## Question: How do I get the summit density of a rough polishing pad from profile moments?

I am modelling a coarsely conditioned polishing pad with a correlation length of 30 µm pressed against a wafer. The Greenwood–Williamson contact model asks for the number of summits per unit area, $\eta$. A line profile of the pad gives me the mean square slope $m_2$ and the mean square second derivative $m_4$. For an isotropic Gaussian surface, how does $\eta$ follow from $m_2$ and $m_4$? I would like two derivations that count the summits differently.

## Answer

$$\boxed{\eta=\frac{1}{6\pi\sqrt3}\,\frac{m_4}{m_2}}$$

### Conventions and common ground

Let $z(x,y)$ be the pad height above its mean plane. It is a zero-mean Gaussian random field, statistically homogeneous and isotropic, with three times continuously differentiable realisations and $m_4>0$. Subscripts on $z$ denote partial derivatives, and angle brackets denote ensemble means. The profile moments are

$$m_2=\langle z_x^2\rangle,\qquad m_4=\langle z_{xx}^2\rangle .$$

"Curvature" here means the second derivative of height. A summit is a local maximum of the surface, and $\eta$ is the mean number of summits per unit area. Write

$$a=z_{xx},\qquad b=z_{xy},\qquad c=z_{yy},\qquad D=ac-b^2 .$$

Let $S(k)$ be the two-dimensional power spectrum, normalised so that its integral over the wave-vector plane is $\langle z^2\rangle$. Put $M_4=\int k^4S\,d^2k$. With the wave vector written as $k(\cos\varphi,\sin\varphi)$, isotropy leaves angular averages:

$$\langle a^2\rangle=\langle c^2\rangle=M_4\,\overline{\cos^4\varphi}=\tfrac38M_4=m_4,$$

$$\langle ac\rangle=\langle b^2\rangle=M_4\,\overline{\cos^2\varphi\,\sin^2\varphi}=\tfrac18M_4=\tfrac13m_4 .$$

The averages $\langle ab\rangle$, $\langle bc\rangle$ and $\langle z_xz_y\rangle$ vanish because their angular integrands average to zero. Each covariance between a slope and a second derivative at the same point contains an odd power of the wave vector, so it vanishes too. For jointly Gaussian variables zero covariance means independence. Hence the slopes are independent of $(a,b,c)$, and each slope is normal with variance $m_2$.

It helps to split the second derivatives into a mean part and a difference part:

$$m=\frac{a+c}{2},\qquad d=\frac{a-c}{2},\qquad D=m^2-d^2-b^2 .$$

The variables $m,d,b$ are uncorrelated, hence independent, with

$$\langle m^2\rangle=\tfrac23m_4,\qquad \langle d^2\rangle=\langle b^2\rangle=\tfrac13m_4 .$$

### Derivation 1: count every stationary point, then take a quarter

**Step 1: the density of stationary points.** The map from position $(x,y)$ to slope $(z_x,z_y)$ has Jacobian determinant $D$. A small area $dA$ therefore covers an area $|D|\,dA$ of the slope plane. The Kac–Rice theorem turns this into a mean count of points with zero slope. Its conditions are met by the smoothness assumed above and by the non-degenerate Gaussian law of the slopes and second derivatives. Since slopes and second derivatives are independent,

$$n_{\rm all}=p(0,0)\,\langle|D|\rangle=\frac{\langle|D|\rangle}{2\pi m_2},$$

where $p(0,0)=1/(2\pi m_2)$ is the joint density of the two slopes at zero.

**Step 2: the mean of $|D|$.** Write $m=\sqrt{2m_4/3}\;T$ with $T$ a standard normal variable. The sum $d^2+b^2$ consists of the squares of two independent normal variables of equal variance, so it is exponentially distributed with mean $2m_4/3$. Write it as $(2m_4/3)\,q$, with $q$ exponential of unit mean. Then

$$\langle|D|\rangle=\tfrac23m_4\,\langle|T^2-q|\rangle .$$

Average over $q$ first, at fixed $T$:

$$\int_0^{T^2}(T^2-q)e^{-q}dq+\int_{T^2}^\infty(q-T^2)e^{-q}dq=\left(T^2-1+e^{-T^2}\right)+e^{-T^2}.$$

Now average over $T$. The first two terms cancel because $\langle T^2\rangle=1$, and

$$\langle e^{-T^2}\rangle=\frac1{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-3T^2/2}\,dT=\frac1{\sqrt3}.$$

Therefore

$$\langle|D|\rangle=\frac23m_4\cdot\frac2{\sqrt3}=\frac{4m_4}{3\sqrt3},\qquad n_{\rm all}=\frac{2}{3\sqrt3\,\pi}\,\frac{m_4}{m_2}.$$

**Step 3: maxima and minima together balance saddles.** Take a square of side $L$. With probability one, its stationary points are non-degenerate and none lies on its boundary. The gradient vector turns once forwards around a maximum or minimum and once backwards around a saddle. By the index theorem for plane vector fields, the number of maxima plus minima minus saddles inside the square equals the winding number $W$ of the gradient around the boundary.

Over a boundary element $ds$ the gradient direction turns by at most $|\partial_s\nabla z|\,ds/|\nabla z|$. The numerator and denominator are independent. The mean square of the numerator is $\langle a^2\rangle+\langle b^2\rangle=4m_4/3$ on sides along $x$, and the same on sides along $y$. Its mean is thus at most $\sqrt{4m_4/3}$. With $g=|\nabla z|$,

$$\left\langle\frac1g\right\rangle=\int_0^\infty\frac1g\,\frac{g}{m_2}\,e^{-g^2/(2m_2)}\,dg=\sqrt{\frac{\pi}{2m_2}} .$$

The perimeter is $4L$, so

$$|\langle W\rangle|\le\frac{4L}{2\pi}\sqrt{\frac{4m_4}{3}}\sqrt{\frac{\pi}{2m_2}}=4L\sqrt{\frac{m_4}{6\pi m_2}} .$$

Homogeneity gives $\langle W\rangle=L^2(n_{\max}+n_{\min}-n_{\rm sad})$. Dividing by $L^2$ bounds the magnitude of the bracket by a constant over $L$. The bracket does not depend on $L$, and $L$ may be made as large as desired, so the bracket is zero:

$$n_{\rm sad}=n_{\max}+n_{\min}.$$

**Step 4: maxima balance minima.** A zero-mean Gaussian field has the same statistics as its negative. Replacing $z$ by $-z$ swaps maxima and minima, so $n_{\max}=n_{\min}$. It follows that $n_{\rm sad}=2n_{\max}$ and $n_{\rm all}=4n_{\max}$. Hence

$$\eta=n_{\max}=\frac{n_{\rm all}}4=\frac{1}{6\pi\sqrt3}\,\frac{m_4}{m_2}.$$

### Derivation 2: follow profile peaks from one scan line to the next

This route selects summits from the start and uses two one-dimensional counts in succession.

**Step 1: peaks on one scan line.** Hold $y$ fixed and scan along $x$. A profile peak is a point where $z_x=0$ and $a<0$. To first order, a peak lies in the interval from $x$ to $x+dx$ if the slope at $x$ satisfies

$$0<z_x<|a|\,dx .$$

For given $a<0$ this has probability $|a|\,dx/\sqrt{2\pi m_2}$. Averaging over negative $a$ gives the number of profile peaks per unit length:

$$n_{\rm p}=\frac{1}{\sqrt{2\pi m_2}}\sqrt{\frac{m_4}{2\pi}}=\frac1{2\pi}\sqrt{\frac{m_4}{m_2}} .$$

**Step 2: the height of a peak as the scan line moves.** Since $a\neq0$ at the peak, the implicit function theorem gives a smooth local trace $x=X(y)$ of the peak. Differentiating $z_x(X(y),y)=0$ yields

$$aX'+b=0,\qquad X'=-\frac ba .$$

Let $h(y)=z(X(y),y)$ be the peak height along the trace. Because $z_x=0$ there,

$$h'=z_y,\qquad h''=c+bX'=c-\frac{b^2}{a}=\frac Da .$$

A non-degenerate summit is a point where $z_x=0$, $a<0$, $h'=0$ and $h''<0$. The two inequalities together state that the matrix of second derivatives is negative definite. Each such summit thus lies on one local trace and is a maximum of $h$ on it.

**Step 3: maxima along the traces.** To first order, a trace passes a maximum between $y$ and $y+dy$ if

$$0<z_y<|h''|\,dy .$$

For given second derivatives with $h''<0$ this has probability $|h''|\,dy/\sqrt{2\pi m_2}$, because $z_y$ is independent of $z_x$ and of $(a,b,c)$. Combining this with the count of Step 1, but keeping the second derivatives fixed until the end, gives

$$\eta=\frac1{2\pi m_2}\Big\langle|a|\,|h''|\Big\rangle_{a<0,\;h''<0}.$$

The subscript means that configurations outside the stated region contribute zero; the average is not renormalised. Inside the region $|a||h''|=D$.

**Step 4: the average as an integral over a cone.** The region $a<0$, $h''<0$ is the same as $m<0$, $m^2>d^2+b^2$. Introduce independent standard normal variables $u,v,w$ by

$$d=\sqrt{\tfrac{m_4}{3}}\,u,\qquad b=\sqrt{\tfrac{m_4}{3}}\,v,\qquad m=-\sqrt{\tfrac{2m_4}{3}}\,w .$$

In the space of $(u,v,w)$ let $\rho$ be the distance from the origin and $\mu=w/\rho$ the cosine of the angle from the $w$ axis. Then

$$D=\frac{m_4}{3}\left(2w^2-u^2-v^2\right)=\frac{m_4}{3}\,\rho^2\,(3\mu^2-1),$$

and the region is the circular cone $\mu>1/\sqrt3$. The distribution of $(u,v,w)$ is spherically symmetric, so $\rho$ and $\mu$ are independent, $\langle\rho^2\rangle=3$, and $\mu$ is uniform between $-1$ and $1$. The required average is

$$\frac{m_4}{3}\cdot3\cdot\frac12\int_{1/\sqrt3}^1(3\mu^2-1)\,d\mu=\frac{m_4}{2}\Big[\mu^3-\mu\Big]_{1/\sqrt3}^{1}=\frac{m_4}{3\sqrt3}.$$

Division by $2\pi m_2$ gives

$$\eta=\frac{1}{6\pi\sqrt3}\,\frac{m_4}{m_2},$$

in agreement with the first derivation. The peak density from Step 1 also gives the equivalent form

$$\eta=\frac{2\pi}{3\sqrt3}\,n_{\rm p}^2 .$$

### Applying it to the pad

A correlation length does not fix $m_4/m_2$ until the shape of the autocorrelation is chosen. For a model pad, assume

$$\langle z(\mathbf r_0)\,z(\mathbf r_0+\mathbf r)\rangle=s^2e^{-r^2/\ell^2},$$

where $s$ is the root-mean-square height and $\ell$ is the distance at which the correlation has fallen by a factor $e$. Along a profile,

$$s^2e^{-x^2/\ell^2}=s^2\left(1-\frac{x^2}{\ell^2}+\frac{x^4}{2\ell^4}-\cdots\right).$$

The moment $m_2$ is minus the second derivative at the origin, and $m_4$ is the fourth derivative there:

$$m_2=\frac{2s^2}{\ell^2},\qquad m_4=\frac{12s^2}{\ell^4},\qquad \eta=\frac1{\pi\sqrt3\,\ell^2}.$$

Take $\ell$ = 30 µm and an assumed root-mean-square height $s$ = 3 µm. The model then gives:

| Quantity | Value |
|---|---|
| $m_2$ | 0.0200 |
| $m_4$ | 1.33 × 10⁻⁴ µm⁻² |
| Profile peaks per unit length, $n_{\rm p}$ | 13.0 mm⁻¹ |
| Summit density, $\eta$ | 204 mm⁻² |
| Mean area per summit, $1/\eta$ | 4900 µm² |

The height $s$ cancels from $\eta$: scaling all heights by one factor multiplies $m_2$ and $m_4$ equally. Doubling $\ell$ at fixed autocorrelation shape divides the summit density by four.

The summit density $\eta$ exceeds the simple estimate $n_{\rm p}^2$, the square of the profile peak density, by the same factor of 1.21 at every correlation length. The figure shows both against $\ell$ for the model autocorrelation, with $s$ held at 3 µm. Both fall steeply as $\ell$ grows, and the vertical line marks the pad with $\ell$ = 30 µm.

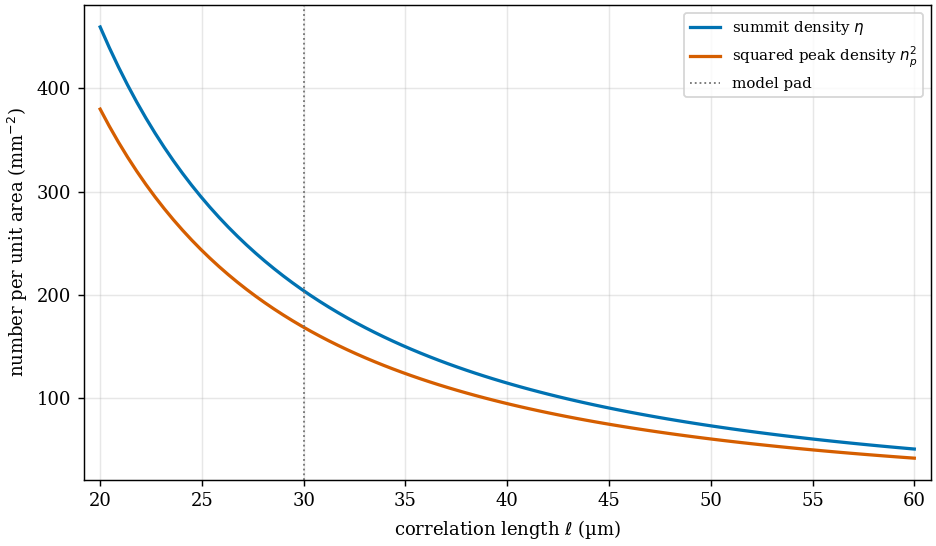

In the Greenwood–Williamson model, a nominal contact area $A$ contains $\eta A$ summits on average. If $P(t)$ is the fraction of summits higher than a separation $t$ measured from the mean plane, the mean number in contact is $\eta A\,P(t)$. The moment formula supplies the factor $\eta$.

### What each route assumes

**Both routes** assume a homogeneous, isotropic Gaussian surface with the stated smoothness. Isotropy fixes $\langle ac\rangle=\langle b^2\rangle=m_4/3$, and the Gaussian law turns zero covariances into independence. Both therefore share the same statistics of slopes and second derivatives; their counting arguments differ.

**Derivation 1** also uses:

- the two-dimensional Kac–Rice theorem for all stationary points;
- the index theorem, with homogeneity making the boundary contribution vanish per unit area;
- the symmetry between $z$ and $-z$, which makes maxima and minima equally numerous.

**Derivation 2** also uses:

- first-order crossing counts, applied along $x$ and then along $y$;
- a smooth local trace of each profile peak, guaranteed by $a<0$ at a non-degenerate summit;
- the spherical symmetry of the scaled second derivatives, which reduces the average to an integral over a cone.

It needs neither the balance between saddles and extrema nor the equality of maxima and minima.